# Warpage from copper imbalance in a symmetric board: limits and scaling

## Model and conventions

A flip-chip substrate without its die is modelled as a free laminated plate. It consists of a **body**, which is mirror symmetric about its midplane, and two outer copper layers of unequal coverage. The coordinate $\xi$ runs upward from the midplane. The premises are:

- Every layer is linear elastic and answers an equal biaxial strain with an equal biaxial stress. Their ratio is the biaxial modulus $M$, which is $E/(1-\nu)$ for an isotropic solid with Young's modulus $E$ and Poisson ratio $\nu$.
- Neither $M$ nor the expansion coefficient $\alpha$ depends on temperature.
- The layers are bonded, the stress normal to the plate is zero, and normals stay straight and normal (Kirchhoff plate theory).
- The board is flat and free of stress at a reference temperature. It then undergoes a uniform temperature change $\Delta T$ and carries no external load.
- Strains are linear in the displacements. The section on board size relaxes this premise.

With midplane strain $e$ and curvature $\kappa$, the in-plane strain and stress are

$$\varepsilon(\xi)=e+\kappa\xi,\qquad \sigma(\xi)=M(\xi)\,[\varepsilon(\xi)-\alpha(\xi)\Delta T]. \tag{1}$$

The upward deflection at distance $r$ from the centre is $w=-\kappa r^2/2$, so positive $\kappa$ means a dome with a convex top face. The warpage of a disc of radius $R$ is its sag, $W=\kappa R^2/2$.

The body is described by its stretching stiffness, bending stiffness and mean expansion, each an integral over its thickness:

$$A_b=\int M\,d\xi,\qquad D_b=\int M\xi^2\,d\xi,\qquad \alpha_b=\frac{1}{A_b}\int M\alpha\,d\xi .$$

Bending stiffnesses here are built from the biaxial modulus. For layers with a common $\nu$ they are $1+\nu$ times the flexural rigidity, which is built from $E/(1-\nu^2)$.

Each copper layer has thickness $t$, modulus $M_c$ and expansion $\alpha_c$. We assume that a patterned layer acts as a uniform one whose stiffness is proportional to its area coverage, $c_+$ on top and $c_-$ below:

$$S_\pm=c_\pm M_c t=S(1\pm d),\qquad S=\frac{c_++c_-}{2}M_c t,\qquad d=\frac{c_+-c_-}{c_++c_-}.$$

The imbalance $d$ lies between $-1$ and $1$. At first the two layers are treated as sheets concentrated at $\xi=\pm z$.

## The curvature and its first-order term

A free plate carries no net force and no net moment: $\int\sigma\,d\xi=0$ and $\int\sigma\xi\,d\xi=0$. Inserting (1) gives

$$Ae+B\kappa=A\alpha_0\Delta T,\qquad Be+D\kappa=B\alpha_c\Delta T, \tag{2}$$

where

$$A=A_b+2S,\quad B=2Sdz,\quad D=D_b+2Sz^2,\quad \alpha_0=\frac{A_b\alpha_b+2S\alpha_c}{A}. \tag{3}$$

The symmetric body contributes neither to $B$ nor to the thermal moment on the right of the second equation. The two sheet stiffnesses add up to $2S$ for every $d$, so $A$, $D$ and $\alpha_0$ are independent of the imbalance. The mean expansion $\alpha_0$ is weighted by stiffness and includes the copper.

The first equation gives $e=\alpha_0\Delta T-B\kappa/A$. Substituting this into the second gives

$$\kappa=\frac{2Sdz\,(\alpha_c-\alpha_0)\Delta T}{D^*},\qquad D^*=D-\frac{B^2}{A}. \tag{4}$$

Here $D^*$ is the bending stiffness about the neutral plane $\xi=B/A$. It differs from $D$ at second order in $d$, so the curvature to first order is

$$\boxed{\kappa_1=\frac{2Sdz\,(\alpha_c-\alpha_0)\Delta T}{D}} \tag{5}$$

Each factor can be traced. The balanced board expands by $\alpha_0\Delta T$, which holds the copper at the elastic strain $-(\alpha_c-\alpha_0)\Delta T$. The stiffness difference $2Sd$ turns that strain into an unbalanced force per unit width, the lever arm $z$ turns the force into a moment, and $D$ resists it. With more copper on top and $\alpha_c>\alpha_0$, heating gives a dome and cooling gives a bowl.

## Dimensional analysis

Adding the same amount to every expansion coefficient changes $e$ and leaves $\kappa$ unchanged. Since (2) is linear, the curvature is therefore proportional to the mismatch strain

$$\varepsilon_m=(\alpha_c-\alpha_b)\Delta T .$$

The dimensional quantities are $\kappa$ (1/m), $z$ (m), $S$ and $A_b$ (N/m), and $D_b$ (N m). Five quantities built from force and length form three independent groups. We choose $\kappa z$ and

$$s=\frac{2S}{A_b},\qquad g=\frac{A_bz^2}{D_b}.$$

The stiffness ratio $s$ compares copper and body in stretching, and the product $gs=2Sz^2/D_b$ compares them in bending. The curvature must have the form

$$\kappa=\frac{\varepsilon_m}{z}\,F(d,s,g). \tag{6}$$

Two scaling rules follow. Multiplying all moduli by a common factor leaves the curvature unchanged. Multiplying all thicknesses by a common factor divides the curvature by that factor.

From (3), $\alpha_c-\alpha_0=(\alpha_c-\alpha_b)/(1+s)$ and $D=D_b(1+gs)$. Equation (4) then gives

$$F=\frac{gsd}{1+(1+g)s+gs^2(1-d^2)}=\frac{f\,d}{1-\beta d^2}, \tag{7}$$

with

$$f=\frac{gs}{(1+s)(1+gs)},\qquad \beta=\frac{s}{1+s}\cdot\frac{gs}{1+gs}.$$

In these terms $\kappa_1=\varepsilon_m f d/z$. For a homogeneous body of thickness $h$ and modulus $M_b$, $A_b=M_bh$ and $D_b=M_bh^3/12$. Copper on its faces is centred at $z=(h+t)/2$, so $g=3(1+t/h)^2$, which tends to 3 as $t/h\to0$.

## Small and large imbalance

Turning the board over reverses both $d$ and $\kappa$. The curvature is thus odd in $d$, and its leading correction is cubic:

$$\kappa=\kappa_1\,[1+\beta d^2+O(d^4)].$$

Without any expansion, (7) gives the relative error of the first-order formula as

$$\frac{\kappa-\kappa_1}{\kappa}=\beta d^2 .$$

The coefficient $\beta$ is the copper's share of $A$ multiplied by its share of $D$, so $0<\beta<1$. Within the sheet model, (5) underestimates the magnitude of the curvature by a fraction smaller than $d^2$, whatever the body.

At the other end, $d=1$, the lower face is bare and $F=f/(1-\beta)$. Close to that end,

$$F=\frac{f}{1-\beta}\left[1-\frac{1+\beta}{1-\beta}\,(1-d)+O\big((1-d)^2\big)\right].$$

We place the crossover where the higher orders together equal the first, $\kappa-\kappa_1=\kappa_1$. This happens at $\beta d^2=1/2$. A board with $\beta<1/2$ does not reach it at any imbalance.

## Weak and stiff copper

**Weak copper.** For $(1+g)s\ll1$, expanding (7) gives

$$F=gsd\,[1-(1+g)s+O(s^2)]. \tag{8}$$

With $g=3$ and $z=h/2$, the leading term is $\kappa=6(S_+-S_-)\varepsilon_m/(M_bh^2)$. This is Stoney's formula applied to the difference of the two layers. The correction has two parts: $-s$ because the copper stretches the body and so relieves the mismatch, and $-gs$ because it stiffens the board in bending.

**Stiff copper.** For $|d|<1$ and $s\gg(1+g)/[g(1-d^2)]$, the quadratic term dominates the denominator of (7):

$$F=\frac{d}{(1-d^2)\,s}\left[1-\frac{1+g}{g(1-d^2)\,s}+O(s^{-2})\right]. \tag{9}$$

The curvature now falls as the copper gets stiffer. The copper sets the expansion of the whole board, so $\alpha_c-\alpha_0$ decreases as $1/s$, while $2Sz/D$ approaches the constant $1/z$.

The threshold for (9) moves to infinity as $d\to1$, and the two limits do not commute. Taking $s\to\infty$ first gives $F\to0$. Setting $d=1$ first gives $F=gs/[1+(1+g)s]$, which tends to $g/(1+g)$.

**Crossover.** The two factors in the denominator of $f$ change regime at $s=1/g$, where the copper takes over the bending stiffness, and at $s=1$, where it takes over the stretching stiffness. With $u=\ln(s\sqrt g)$,

$$f=\frac{g}{1+g+2\sqrt g\,\cosh u}. \tag{10}$$

The response at fixed $d$ and $g$ therefore peaks at the geometric mean of those two values:

$$s^*=\frac{1}{\sqrt g},\qquad f_{\max}=\frac{g}{(1+\sqrt g)^2}.$$

This gives a bound that holds for any copper stiffness, $|\kappa_1|\le f_{\max}|d\,\varepsilon_m|/z$. Near the peak,

$$f=f_{\max}\left[1-\frac{\sqrt g}{(1+\sqrt g)^2}\,u^2+O(u^4)\right],$$

so an error in $S$ has no first-order effect there. By (10), $f$ stays above 9/10 of its maximum as long as $\cosh u<1+(1+\sqrt g)^2/(18\sqrt g)$. When all orders in $d$ are kept, the peak of (7) moves to $s=1/\sqrt{g(1-d^2)}$.

The curvature per unit imbalance, $F/d$ from (7), is plotted against $s$ for three imbalances together with its first-order value $f$, at the $g$ = 3.47 of the model substrate described below. The curves coincide for weak copper, and the peak, which has the height $f_{\max}$ = 0.423 at $s^*$ = 0.537 in first order, rises and moves to stiffer copper as $d$ grows. Only at $d=1$ is there no peak: the curve keeps rising toward $g/(1+g)$ = 0.776.

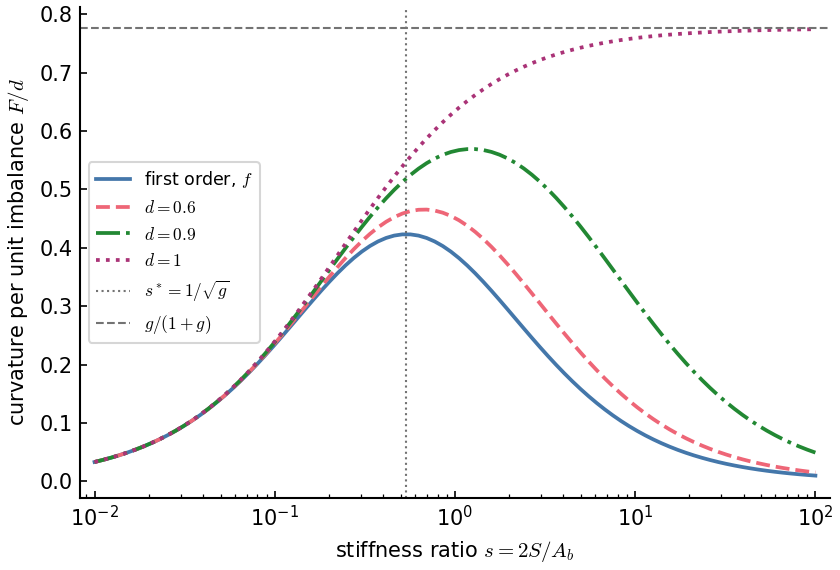

The peak belongs to a comparison at fixed $d$. Adding the same coverage to both faces keeps the product $sd$ fixed instead. The numerator of (7) is then constant, and its denominator, $(1+s)(1+gs)-g(sd)^2$, grows with $s$. Such an addition lowers the magnitude of the curvature in every regime.

## Short and long lever arm

The sheet model allows any $z$, including positions inside the body. With the body's radius of gyration $r_b=\sqrt{D_b/A_b}$, we have $g=z^2/r_b^2$ and

$$\kappa_1=\frac{d\,\varepsilon_m}{1+s}\cdot\frac{sz}{r_b^2+sz^2}.$$

The limits at fixed $s$ and $r_b$ are

$$\kappa_1=\frac{d\,\varepsilon_m\,sz}{(1+s)\,r_b^2}\,[1-gs+\dots]\qquad(gs\ll1),$$

$$\kappa_1=\frac{d\,\varepsilon_m}{(1+s)\,z}\left[1-\frac{1}{gs}+\dots\right]\qquad(gs\gg1).$$

The unbalanced moment grows as $z$, while the copper's bending stiffness grows as $z^2$. The magnitude of $\kappa_1$ is largest at the crossover $gs=1$, that is, at $z=r_b/\sqrt s$. Beyond it, moving the sheets outward reduces $|\kappa_1|$.

## Finite copper thickness and thin bodies

A layer of thickness $t$ centred at $\pm z$ adds its own bending stiffness $S_\pm t^2/12$ to $D$ and changes nothing else in (2). The stiffness about the neutral plane and the curvature become

$$D_t=D^*+\frac{St^2}{6},\qquad \kappa_t=\frac{\kappa}{1+\eta},\qquad \eta=\frac{St^2}{6D^*}. \tag{11}$$

Because $A>2S$, we have $D^*>2Sz^2(1-d^2)$. For $|d|<1$ the correction to the sheet model is therefore bounded by $\eta<t^2/[12z^2(1-d^2)]$.

Thinning a homogeneous body changes $s$, $g$ and $z$ together. To follow this, define $h_0=2S/M_b$, the body thickness at which $s=1$. Inserting $z=(h+t)/2$ into (4) and (11) gives

$$\kappa_t=\frac{6d\,\varepsilon_m\,h_0\,h\,(h+t)}{Q}, \tag{12}$$

$$Q=h^4+4h_0h^3+6h_0th^2+4h_0t^2h+h_0^2\left[3(1-d^2)(h+t)^2+t^2\right].$$

For a thick body,

$$\kappa_t=\kappa_{\rm St}\left[1-\frac{4h_0-t}{h}+O(h^{-2})\right],\qquad \kappa_{\rm St}=\frac{6d\,\varepsilon_m h_0}{h^2}. \tag{13}$$

The Stoney curvature $\kappa_{\rm St}$, with its inverse-square law, is reached when $h$ is large compared with both $4h_0$ and $t$. If $M_c\gg M_b$, the length $h_0$ can far exceed $t$, and geometrically thin copper is then not enough to justify Stoney's formula.

For a vanishing body,

$$\kappa_t=\frac{6d\,\varepsilon_m h}{(4-3d^2)\,h_0t}\left[1-\frac{h}{4-3d^2}\left(\frac{2-3d^2}{t}+\frac{4}{h_0}\right)+O(h^2)\right]. \tag{14}$$

The curvature goes to zero because the remaining plate has a single expansion coefficient. The local exponent $n=\partial\ln|\kappa_t|/\partial\ln h$ thus runs from $+1$ for thin bodies to $-2$ for thick ones, and the curvature has a maximum in between, where $n=0$.

## Board size and temperature change

A dome has nonzero Gaussian curvature, so it cannot form from a flat disc without stretching. To include this, we keep the terms quadratic in slope in the strains, with slopes small compared with 1 (von Kármán plate theory). We also assume that all layers are isotropic in their plane with a common Poisson ratio $\nu$. Referred to the neutral plane, stretching and bending then decouple. The uniaxial stretching stiffness is $(1-\nu)A$ and the flexural rigidity is $D_t/(1+\nu)$.

We restrict the shape to $w=-(\kappa_xx^2+\kappa_yy^2)/2$. The results of this section are energy minima within that trial family.

The Airy stress function $\phi$ of the membrane forces obeys $\nabla^4\phi=-(1-\nu)A\kappa_x\kappa_y$. A free edge requires $\phi=\partial\phi/\partial r=0$ at $r=R$, which gives

$$\phi=-\frac{(1-\nu)A\kappa_x\kappa_y}{64}\,(R^2-r^2)^2 .$$

With these edge conditions, the stretching energy per unit area is the disc average of $(\nabla^2\phi)^2/[2(1-\nu)A]$. It equals $(1-\nu)A\kappa_x^2\kappa_y^2R^4/384$. The bending energy is quadratic in the departures of $\kappa_x$ and $\kappa_y$ from $\kappa_t$. Define

$$\kappa_g=\frac{1}{R^2}\sqrt{\frac{192D_t}{A}},\qquad p=\frac{\kappa_t}{\kappa_g},\qquad k_{x,y}=\frac{\kappa_{x,y}}{\kappa_g}.$$

Up to a constant, the total energy per unit area $U$ is given by

$$\frac{U}{D_t\kappa_g^2}=\frac{(k_x-p)^2+(k_y-p)^2+2\nu(k_x-p)(k_y-p)}{2(1+\nu)}+\frac{1-\nu}{2}\,k_x^2k_y^2 . \tag{15}$$

Size and temperature enter through the single load parameter $p\propto\varepsilon_mR^2$. Doubling the radius therefore moves the board as far toward the nonlinear regime as quadrupling $\Delta T$. We take $p>0$; the opposite case follows by reversing all curvatures.

**Small load.** Making (15) stationary with $k_x=k_y=k$ gives

$$p=k+(1-\nu)k^3,\qquad k=p\,[1-(1-\nu)p^2+O(p^4)]. \tag{16}$$

Stretching reduces the sag below its linear value by the factor $k/p$.

**Crossover.** Subtracting the two stationarity conditions of (15) gives

$$(k_x-k_y)\left[\frac{1}{1+\nu}-k_xk_y\right]=0 .$$

The stiffness of the dome against making $k_x$ and $k_y$ unequal is proportional to $1/(1+\nu)-k^2$. It vanishes at $k=(1+\nu)^{-1/2}$, which by (16) corresponds to

$$p_c=\frac{2}{(1+\nu)^{3/2}} .$$

**Large load.** Above $p_c$ the minimum lies on the branch $k_xk_y=1/(1+\nu)$, where either stationarity condition reduces to $k_x+k_y=(1+\nu)p$. Choosing $x$ along the larger curvature, for $p\gg1$,

$$k_x=(1+\nu)p-\frac{1}{(1+\nu)^2p}+O(p^{-3}),\qquad k_y=\frac{1}{(1+\nu)^2p}+O(p^{-3}).$$

The disc approaches a cylinder of curvature $(1+\nu)\kappa_t$.

## Numbers for a thin-core substrate

The model substrate has a homogeneous body with an assumed thickness of 200 µm, an assumed biaxial modulus of 30 GPa and an assumed expansion of 10 ppm/K. The copper has an assumed thickness of 15 µm, with coverages of 0.7 on top and 0.5 below. The board is a disc of radius 20 mm with an assumed common Poisson ratio of 0.3, and it is heated by 100 K. All results below belong to this model.

For copper we use the compiled room-temperature elastic constants $C_{11}$ = 168.3 GPa, $C_{12}$ = 121.2 GPa and $C_{44}$ = 75.7 GPa (Blaschke), and the compiled expansion of 16.5 ppm/K (Kaye and Laby). Minimising the cubic strain energy over the normal strain, at fixed equal biaxial strain, gives the moduli of (111) and (100) layers:

$$M_{111}=\frac{6C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}},\qquad M_{100}=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.$$

Their values are 261 GPa and 115 GPa. We assume (111) layers.

The derived quantities are $S$ = 2.35 × 10⁶ N/m, $z$ = 107.5 µm, $D$ = 0.0744 N m, $\alpha_0$ = 12.9 ppm/K and $h_0$ = 157 µm. The dimensionless groups are $d$ = 0.167, $s$ = 0.784, $g$ = 3.47 and $\varepsilon_m$ = 6.50 × 10⁻⁴. The board forms a dome, and the corrections enter as follows.

| Level of description | Curvature (1/m) | Sag (µm) |
|---|---|---|
| First order in $d$, (5) | 0.4129 | 82.6 |
| All orders in $d$, (4) | 0.4166 | 83.3 |
| With finite copper thickness, (11) | 0.4161 | 83.2 |
| With stretching as well, (16) | 0.4103 | 82.1 |

### Position relative to the crossovers

**Imbalance.** Here $\beta$ = 0.321, which is below 1/2, so the first-order term is the larger part of the curvature for every $d$. Its relative error is 0.89 % and would reach 1 % at $d$ = 0.176.

**Copper stiffness.** The peak lies at $s^*$ = 0.537, and $f$ exceeds 9/10 of its maximum for $s$ between 0.271 and 1.07. The board is inside this window, with $f$ = 0.410 against $f_{\max}$ = 0.423. Changing to (100) layers divides the copper modulus by 2.27 and moves $s$ to 0.345, on the other side of the peak. The first-order curvature is then multiplied by 0.988.

**Lever arm.** With $gs$ = 2.72, the copper supplies more bending stiffness than the body. The sheets lie beyond the position of largest first-order response, $z$ = 65.2 µm.

**Size.** The load parameter is $p$ = 0.145, against $p_c$ = 1.35. At the same temperature change, the dome would lose stability at a radius of 61.1 mm.

### Varying the body thickness

The next table follows from (12), (13) and (16), with the copper, radius and temperature change held fixed.

| $h$ (µm) | $s$ | $\kappa_t$ (1/m) | $\kappa_{\rm St}/\kappa_t$ | $n$ | $p$ | $k/p$ |
|---|---|---|---|---|---|---|
| 50 | 3.14 | 0.760 | 53.6 | -0.08 | 0.753 | 0.798 |
| 100 | 1.57 | 0.638 | 16.0 | -0.43 | 0.382 | 0.920 |
| 200 | 0.784 | 0.416 | 6.13 | -0.80 | 0.145 | 0.986 |
| 800 | 0.196 | 0.0844 | 1.89 | -1.46 | 0.00910 | 1.000 |

The length $4h_0-t$ in (13) is 612 µm, so the model body is too thin for the inverse-square law. Halving its thickness multiplies $\kappa_t$ by 1.53, where Stoney's formula would give 4. The linear curvature peaks at $h$ = 42.8 µm. All four boards remain below $p_c$, and the thinnest has the largest stretching correction.

### A coverage budget

Let the sag be limited to $W_{\max}$ = 50 µm at the same mean coverage. In the linear sheet model, (6) and (7) turn this limit into $d/(1-\beta d^2)=q$, with $q=2zW_{\max}/(\varepsilon_m fR^2)$. The positive root is

$$d_{\max}=\frac{2q}{1+\sqrt{1+4\beta q^2}} .$$

For the model substrate $d_{\max}$ = 0.101, so the two coverages may differ by 12.1 percentage points. Keeping the original difference and raising both coverages by 20 percentage points increases $s$ to 1.05 and multiplies the sag by 0.699, to 58.3 µm, which is still above the limit.